Reversal of thermal acceleration at fixed vapour pressure

Heating a die in a humid atmosphere changes both factors of a humidity-driven failure rate. The Arrhenius factor rises. The relative humidity at the die falls, because the saturation pressure of water rises with temperature while the vapour pressure supplied by the surroundings stays the same. The two changes combine into one effective activation energy, whose sign decides whether self-heating shortens or lengthens the life of the package.

1. Conventions and premises

Temperatures are absolute, and k is Boltzmann's constant. Energies, entropies and volumes of water are counted per molecule. The site is the place on the die where corrosion or leakage proceeds. Its temperature is T and its water vapour pressure is p. The subscript 0 marks the values in the ambient atmosphere.

The relative humidity is written as a fraction,

H = p/p_s(T),   (1)

where p_s(T) is the saturation pressure over pure liquid water at the temperature of the place considered. The ambient humidity is accordingly H₀ = p₀/p_s(T₀). Inside a solid, p means the partial pressure of the vapour with which the solid would be in equilibrium at its local temperature and water content.

The following premises are taken to hold over the whole temperature interval considered.

Premise 1, the rate law. At fixed electrical bias, damage accumulates at the site at the Peck rate

r = A Hⁿ exp[−E_a/(kT)],   0 < H < 1.   (2)

The prefactor A, the humidity exponent n and the activation energy E_a are positive constants. Both H and T in this law are the values at the site.

Premise 2, the failure criterion. The part fails when the accumulated damage reaches a fixed amount D, which is independent of temperature and humidity. Under steady conditions the lifetime is therefore

t_f = D/r.   (3)

Premise 3, the properties of water. The vapour is an ideal gas. The volume per molecule of the liquid is dropped against that of the vapour, and the other gases of the atmosphere have no effect on p_s. The latent heat L_v, defined as the enthalpy per molecule of the vapour minus that of the coexisting liquid, is positive.

Premise 4, moisture transport. The encapsulant is a connected body through which water moves with the flux

J = −Π ∇p.   (4)

The permeability Π is positive and may vary with position and temperature. Equation (4) contains no flux driven by a temperature gradient at uniform p. The moisture distribution has reached its steady state, and the damage process removes no water from the balance. On the exposed surface p equals p₀, and the remaining boundaries, including the die surface, are impermeable.

Premise 5, the heating. The ambient is a reservoir with fixed T₀ and fixed p₀, and H₀ < 1. A power P dissipated in the die raises the temperature of the site to

T = T₀ + θP,   (5)

where the thermal resistance θ is a positive constant. The power is set by the operation of the circuit and does not depend on r.

Premise 6, constant latent heat. L_v is independent of temperature. This premise enters when the saturation pressure is integrated, and Section 8 replaces it by a weaker one.

2. The vapour pressure at the site

The first step is to find which moisture variable the ambient imposes on a site that is hotter than the ambient itself. In a steady state without sinks, conservation of water requires ∇·J = 0. Put u = p − p₀. Since p₀ is a constant, (4) gives ∇·(Π∇u) = 0 throughout the encapsulant.

Multiply this equation by u and use the product rule, u ∇·(Π∇u) = ∇·(uΠ∇u) − Π|∇u|². Integration over the encapsulant, with the divergence theorem applied to the first term on the right, gives

∫ Π|∇u|² dV = ∮ uΠ ∇u·dS.   (6)

On the exposed surface u vanishes. On the impermeable boundaries the normal component of Π∇u vanishes. The surface integral is therefore zero. The integrand on the left is nowhere negative and Π is positive, so ∇u = 0 everywhere. In a connected body u is then a constant, and the value on the exposed surface fixes this constant at zero. Hence

p = p₀   (7)

at the site, whatever the temperature field and whatever the permeability.

The quantity that the site shares with the ambient is thus the vapour pressure. By (1) and (7) the relative humidity at the site is p₀/p_s(T), and its dependence on the die temperature is that of 1/p_s(T).

3. The saturation pressure

Liquid and vapour coexist when their chemical potentials are equal: μ_l(T, p_s) = μ_g(T, p_s). For each pure phase the Gibbs–Duhem relation reads dμ = −s dT + v dp, with s the entropy and v the volume per molecule. The two chemical potentials stay equal along the coexistence curve, so their changes along it are equal:

−s_l dT + v_l dp_s = −s_g dT + v_g dp_s.

The chemical potential of a pure phase is its enthalpy per molecule minus Ts. Equal chemical potentials therefore mean that the enthalpy difference is L_v = T(s_g − s_l). Collecting terms and eliminating the entropy difference gives the Clapeyron equation,

dp_s/dT = L_v/[T(v_g − v_l)].   (8)

By Premise 3 the volume difference is v_g = kT/p_s. Inserting it and dividing by p_s yields the Clausius–Clapeyron equation,

d ln p_s/dT = L_v/(kT²).   (9)

Equation (9) has been obtained without Premise 6, so it holds with L_v taken at the temperature T.

To integrate it from the ambient temperature to the site temperature, define

b = ∫ dT′/(kT′²) = 1/(kT₀) − 1/(kT) = (T − T₀)/(kT₀T),   (10)

where the integral runs from T₀ to T. The quantity b is a reciprocal energy. It is zero for an unheated die, positive for a heated one, and it increases with T. With constant L_v, the integral of (9) is ln[p_s(T)/p_s(T₀)] = L_v b, that is,

p_s(T) = p_s(T₀) exp(L_v b) = p_∞ exp[−L_v/(kT)].   (11)

Here p_∞ = p_s(T₀) exp[L_v/(kT₀)] is a constant. The saturation pressure has the form of an Arrhenius law, with the latent heat in the place of an activation energy.

4. The humidity at a heated site

Insert (7) and (11) into (1). The ratio p₀/p_s(T₀) is the ambient humidity, so

H = H₀ exp(−L_v b).   (12)

For T > T₀ both L_v and b are positive, and H < H₀ < 1. A heated site is therefore drier than the ambient in the sense of relative humidity, and it stays inside the humidity range of (2).

The lower end of that range in temperature is the dew point T_d, defined by p_s(T_d) = p₀. Setting H = 1 in (12) and taking the logarithm gives ln H₀ = L_v[1/(kT₀) − 1/(kT_d)], or

1/T_d = 1/T₀ − (k/L_v) ln H₀.   (13)

Since ln H₀ is negative, T_d lies below T₀. At the fixed vapour pressure p₀, the condition H < 1 of Premise 1 is the condition T > T_d.

5. The effective activation energy

The rate depends on two variables, so its temperature dependence is defined once a path has been specified, that is, once it is stated how p changes as T changes. Along any such path define the apparent activation energy by

E = −d ln r/d[1/(kT)] = kT² d ln r/dT.   (14)

The two forms agree because d[1/(kT)] = −dT/(kT²). With this sign convention, E is minus the slope of ln r plotted against 1/(kT). A positive E means that the rate rises with temperature, and a pure Arrhenius law returns its own activation energy.

Substitute (1) into (2) and take the logarithm, with the pressures expressed in any one fixed unit:

ln r = ln A + n ln p − n ln p_s(T) − E_a/(kT).   (15)

Now apply kT² d/dT to each term. The constant ln A gives zero. The second term gives nkT² d ln p/dT. By (9) the third term gives −nL_v. The last term gives E_a. The sum is

E = E_a − nL_v + nkT² d ln p/dT.   (16)

Three paths are covered by this formula.

At fixed relative humidity the vapour pressure is raised in proportion to p_s(T). Then kT² d ln p/dT = L_v by (9), the last two terms of (16) cancel, and E = E_a. The energy in the Peck law is thus the apparent activation energy at fixed relative humidity.

At a fixed number density ρ of vapour molecules at the site, the ideal gas law p = ρkT gives d ln p/dT = 1/T. The apparent activation energy is then E_a − nL_v + nkT.

At fixed vapour pressure the last term of (16) is zero. By (7) this is the path followed by a die that is heated in a fixed ambient. Its apparent activation energy is called the effective activation energy:

E_eff = E_a − nL_v.   (17)

The term −nL_v has a direct origin in (15). The humidity is inversely proportional to p_s, each factor 1/p_s contributes −L_v to the activation energy, and the rate contains the nth power of that factor.

With constant L_v the same result can be displayed in integrated form. By (1) and (11), Hⁿ = (p/p_∞)ⁿ exp[+nL_v/(kT)], and multiplication by the remaining factors of (2) gives

r = A (p/p_∞)ⁿ exp[−E_eff/(kT)].   (18)

Equations (2) and (18) are one law written in two pairs of variables. In the variables H and T its activation energy is E_a, and in the variables p and T it is E_eff. The exponent n is the same in both.

For two steady states 1 and 2 of the same site, the constants in (18) cancel in the ratio:

r₂/r₁ = (p₂/p₁)ⁿ exp{E_eff[1/(kT₁) − 1/(kT₂)]}.   (19)

It follows that a series of lifetimes at fixed T and varying p determines n, and that a series at fixed p and varying die power determines E_eff. The Peck energy is recovered from the two as E_a = E_eff + nL_v.

6. Self-heating and the condition for reversal

Define the acceleration factor of self-heating, F, as the rate in the heated die divided by the rate in an unheated die under the same bias and in the same ambient. By (3), F is also the lifetime of the unheated die divided by that of the heated die. According to (2) it is the product of a thermal factor F_T and a humidity factor F_H, and (10) and (12) give these as

F_T = exp(E_a b),   F_H = (H/H₀)ⁿ = exp(−nL_v b).   (20)

For a heated die F_T is greater than 1 and F_H is less than 1. Both exponents are proportional to the same quantity b, so the product is

F = F_T F_H = exp[(E_a − nL_v) b].   (21)

Inserting (5) into (10) expresses it through the dissipated power:

ln F = E_eff θP/[kT₀(T₀ + θP)].   (22)

The derivative of θP/(T₀ + θP) with respect to P is θT₀/(T₀ + θP)², and hence

d ln F/dP = θE_eff/(kT²).   (23)

Every factor on the right of (22) and (23), apart from E_eff, is positive when P > 0. The sign of E_eff therefore fixes both the sign of ln F and the direction in which F changes with power.

If nL_v < E_a, then F > 1 and F increases with P. Self-heating accelerates the damage, and the lifetime falls as the power is raised.

If nL_v = E_a, then F = 1 at every power. The fall in humidity cancels the rise of the Arrhenius factor, and the lifetime is independent of the die temperature.

If nL_v > E_a, then F < 1 and F decreases with P. The thermal acceleration is reversed, and the lifetime grows as the power is raised.

The three cases exhaust the possibilities, so self-heating slows the damage if and only if

nL_v > E_a,   or equivalently   n > n_c = E_a/L_v.   (24)

The criterion contains neither T₀, H₀, θ nor P. The temperature T₀ and the rise θP set the size of the effect through b. The ambient humidity sets the rate of the unheated die and cancels from F. In the reversed case E_a is still positive, so the same mechanism is still accelerated by heating at fixed relative humidity.

The critical exponent n_c also measures how much of the thermal acceleration survives. Dividing the logarithm of (21) by that of F_T gives

ln F/ln F_T = 1 − n/n_c.   (25)

Drying of the site thus cancels the fraction n/n_c of the logarithmic thermal acceleration, and this fraction is the same at every power. If the ambient humidity H₀ is inserted into (2) together with the heated temperature T, the result is F_T in place of F. The lifetime so obtained is too short by the factor 1/F_H = exp(nL_v b), in all three cases.

For E_eff ≠ 0, equation (22) can be solved for the temperature rise ΔT = θP that produces a prescribed factor F. Write y = kT₀ ln F/E_eff. Equation (22) then reads y = ΔT/(T₀ + ΔT), so that

ΔT = T₀ y/(1 − y).   (26)

A positive solution requires 0 < y < 1, and in particular ln F must have the sign of E_eff. The same formula with E_a in the place of E_eff gives the rise needed at fixed relative humidity.

Finally, the dew point provides a bound on the rate. As T falls towards T_d at fixed p₀, H tends to 1 and (2) tends to r_d = A exp[−E_a/(kT_d)]. Equation (19), with equal pressures and with state 1 taken in this limit, gives

r = r_d exp{E_eff[1/(kT_d) − 1/(kT)]}.   (27)

The square bracket is positive for T > T_d. Hence r_d is a lower bound on the rate at that vapour pressure when E_eff > 0, and an upper bound when the acceleration is reversed.

7. A rate governed by sorbed water

Equation (17) contains the latent heat of pure water even when the water that takes part in the damage is sorbed in a solid. To see how this comes about, let the concentration of sorbed water at the site obey Henry's law with a constant heat of sorption Q, counted positive when sorption from the vapour releases heat:

C = S exp[Q/(kT)] p.

Let the rate be a power of this concentration multiplied by an Arrhenius factor with a constant reaction barrier E_r:

r = B Cⁿ exp[−E_r/(kT)].

Here S and B are positive constants. Writing p = H p_s(T) and using (11) turns this rate into

r = B (S p_∞)ⁿ Hⁿ exp{−[E_r + n(L_v − Q)]/(kT)}.

Provided E_r + n(L_v − Q) > 0, as Premise 1 requires of the activation energy, this is the Peck law (2), with

E_a = E_r + n(L_v − Q).   (28)

Equation (17) then gives E_eff = E_r − nQ. The same value follows directly, since at fixed p the factor Cⁿ is proportional to exp[nQ/(kT)]. The heat of sorption is therefore already contained in E_a, and subtracting nL_v removes the part of E_a that arose from referring the vapour pressure to saturation. For this mechanism the criterion (24) becomes nQ > E_r: the rate falls on heating when the relative decrease of Cⁿ by desorption exceeds the relative increase of the reaction's Arrhenius factor.

8. A latent heat that depends on temperature

Now replace Premise 6 by the premise that L_v(T) is a positive, continuous function. Equations (7), (9) and (16) were derived without Premise 6, so (17) remains true at each temperature:

kT² d ln r/dT = E_eff(T) = E_a − nL_v(T)   at fixed p.

Divide by kT² and integrate from T₀ to T. The constant term gives E_a b by (10), and the result is

ln F = (E_a − nL_m) b,   with   L_m = (1/b) ∫ L_v(T′) dT′/(kT′²).   (29)

The weight 1/(kT′²) is positive and its integral is b. The quantity L_m is therefore a weighted mean of the latent heat, and it lies between the least and the greatest value of L_v on the interval. A given temperature rise slows the damage when nL_m > E_a. A sufficient condition is that nL_v(T′) exceed E_a throughout the interval. Likewise, the rise accelerates the damage if nL_v(T′) stays below E_a throughout.

As a definite case, take a latent heat that falls linearly,

L_v(T) = L₀ − γ(T − T₀),

with γ > 0, on an interval where it remains positive. Writing it as (L₀ + γT₀) − γT splits the integral in (29) into two elementary parts, whose sum is (L₀ + γT₀) b − (γ/k) ln(T/T₀). Division by b, in the last form given in (10), yields

L_m = L₀ − γ[T₀T ln(T/T₀)/(T − T₀) − T₀].   (30)

The local effective activation energy becomes a linear function of temperature,

E_eff(T) = nγ(T − T_x),   with   T_x = T₀ + (L₀ − E_a/n)/γ.   (31)

If nL₀ > E_a, then T_x lies above T₀. Provided T_x is inside the interval, the rate falls on heating up to T_x, has a minimum there and rises beyond it. If nL₀ < E_a, then T_x lies below T₀, E_eff is positive at every temperature of the heated die, and no reversal occurs.

9. Numerical illustration

Consider a model leakage mechanism in which the damage is the charge passed at fixed bias, with the assumed Peck parameters n = 1 and E_a = 0.9 eV. The model takes an assumed constant latent heat L_v = 0.43 eV per molecule and an assumed thermal resistance θ = 20 K/W. All the results below are those of this model. The ambient is held at T₀ = 358 K and H₀ = 0.85, and the die dissipates P = 1 W.

By (13) the dew point is 353.9 K. Both the unheated and the heated die lie above it, as Premise 1 requires.

From (17), the effective activation energy is

E_eff = 0.9 eV − 1 × 0.43 eV = 0.47 eV.

It is positive, so heating still accelerates the leakage. The critical exponent of (24) is n_c = 2.09, and by (25) the drying of the site cancels a fraction 0.478 of the logarithmic thermal acceleration.

The competition can be read from the slopes at the ambient temperature. The Arrhenius factor raises ln r by E_a/(kT₀²) = 0.0815 per kelvin, and the fall in humidity lowers it by nL_v/(kT₀²) = 0.0389 per kelvin. The net slope is 0.0426 per kelvin.

At the stated power, (5) gives a rise of 20 K and a site temperature T = 378 K. Equation (10) gives b = 1.715 eV⁻¹, and by (12) the humidity at the site drops from 0.85 to 0.407. The factors (20) and their product (21) are

F_T = 4.68,   F_H = 0.478,   F = 2.24.

The lifetime of the heated die is 0.447 times that of the unheated die. Using the ambient humidity at the heated temperature would give the ratio 0.214, a lifetime too short by a factor of 2.09.

The same formulas give the following values as the power is varied. The last column is the lifetime relative to that of the unheated die.

P (W) | T (K) | H | F_T | F_H | F | 1/F
0 | 358 | 0.85 | 1 | 1 | 1 | 1
0.5 | 368 | 0.582 | 2.21 | 0.685 | 1.51 | 0.661
1 | 378 | 0.407 | 4.68 | 0.478 | 2.24 | 0.447
1.5 | 388 | 0.289 | 9.54 | 0.340 | 3.25 | 0.308
2 | 398 | 0.209 | 18.8 | 0.246 | 4.62 | 0.216

The humidity falls and F rises from each row to the next, in agreement with (12) and (23). By (26) with F = 2, the lifetime is halved by a rise of 17.1 K, which takes a power of 0.853 W. At fixed relative humidity a rise of 8.71 K would halve it.

If the latent heat instead starts from L₀ = 0.43 eV and falls with an assumed slope γ = 0.4 meV/K, equation (30) gives L_m = 0.426 eV at P = 1 W, and (29) gives F = 2.25. Since nL₀ < E_a, equation (31) shows that the acceleration persists on further heating in this case too.

With the constant latent heat of the model, reversal would require an exponent above 2.09 at the same activation energy, or an activation energy below 0.43 eV at the same exponent. The leakage mechanism meets neither condition. Self-heating at fixed vapour pressure shortens its life, with an effective activation energy of 0.47 eV in place of the Peck value of 0.9 eV.

Heating at fixed vapour pressure is compared with heating at fixed relative humidity in the figure, which shows F and F_T against the power for E_a = 0.9 eV, L_v = 0.43 eV, T₀ = 358 K and θ = 20 K/W. For the leakage model, with n = 1, F rises with power but stays below F_T, and at n_c = 2.09 it would equal 1 at every power. For a mechanism with n = 3 and the same E_a, the drying of the site outweighs the Arrhenius factor, so F falls below 1 and the lifetime grows with power.

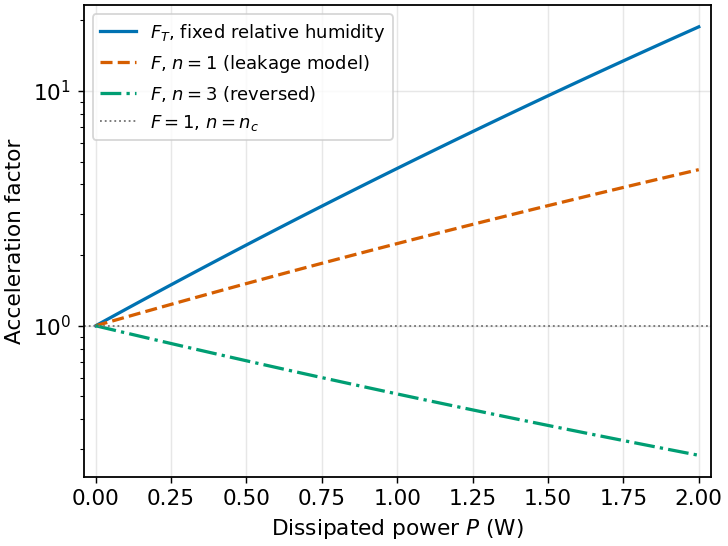

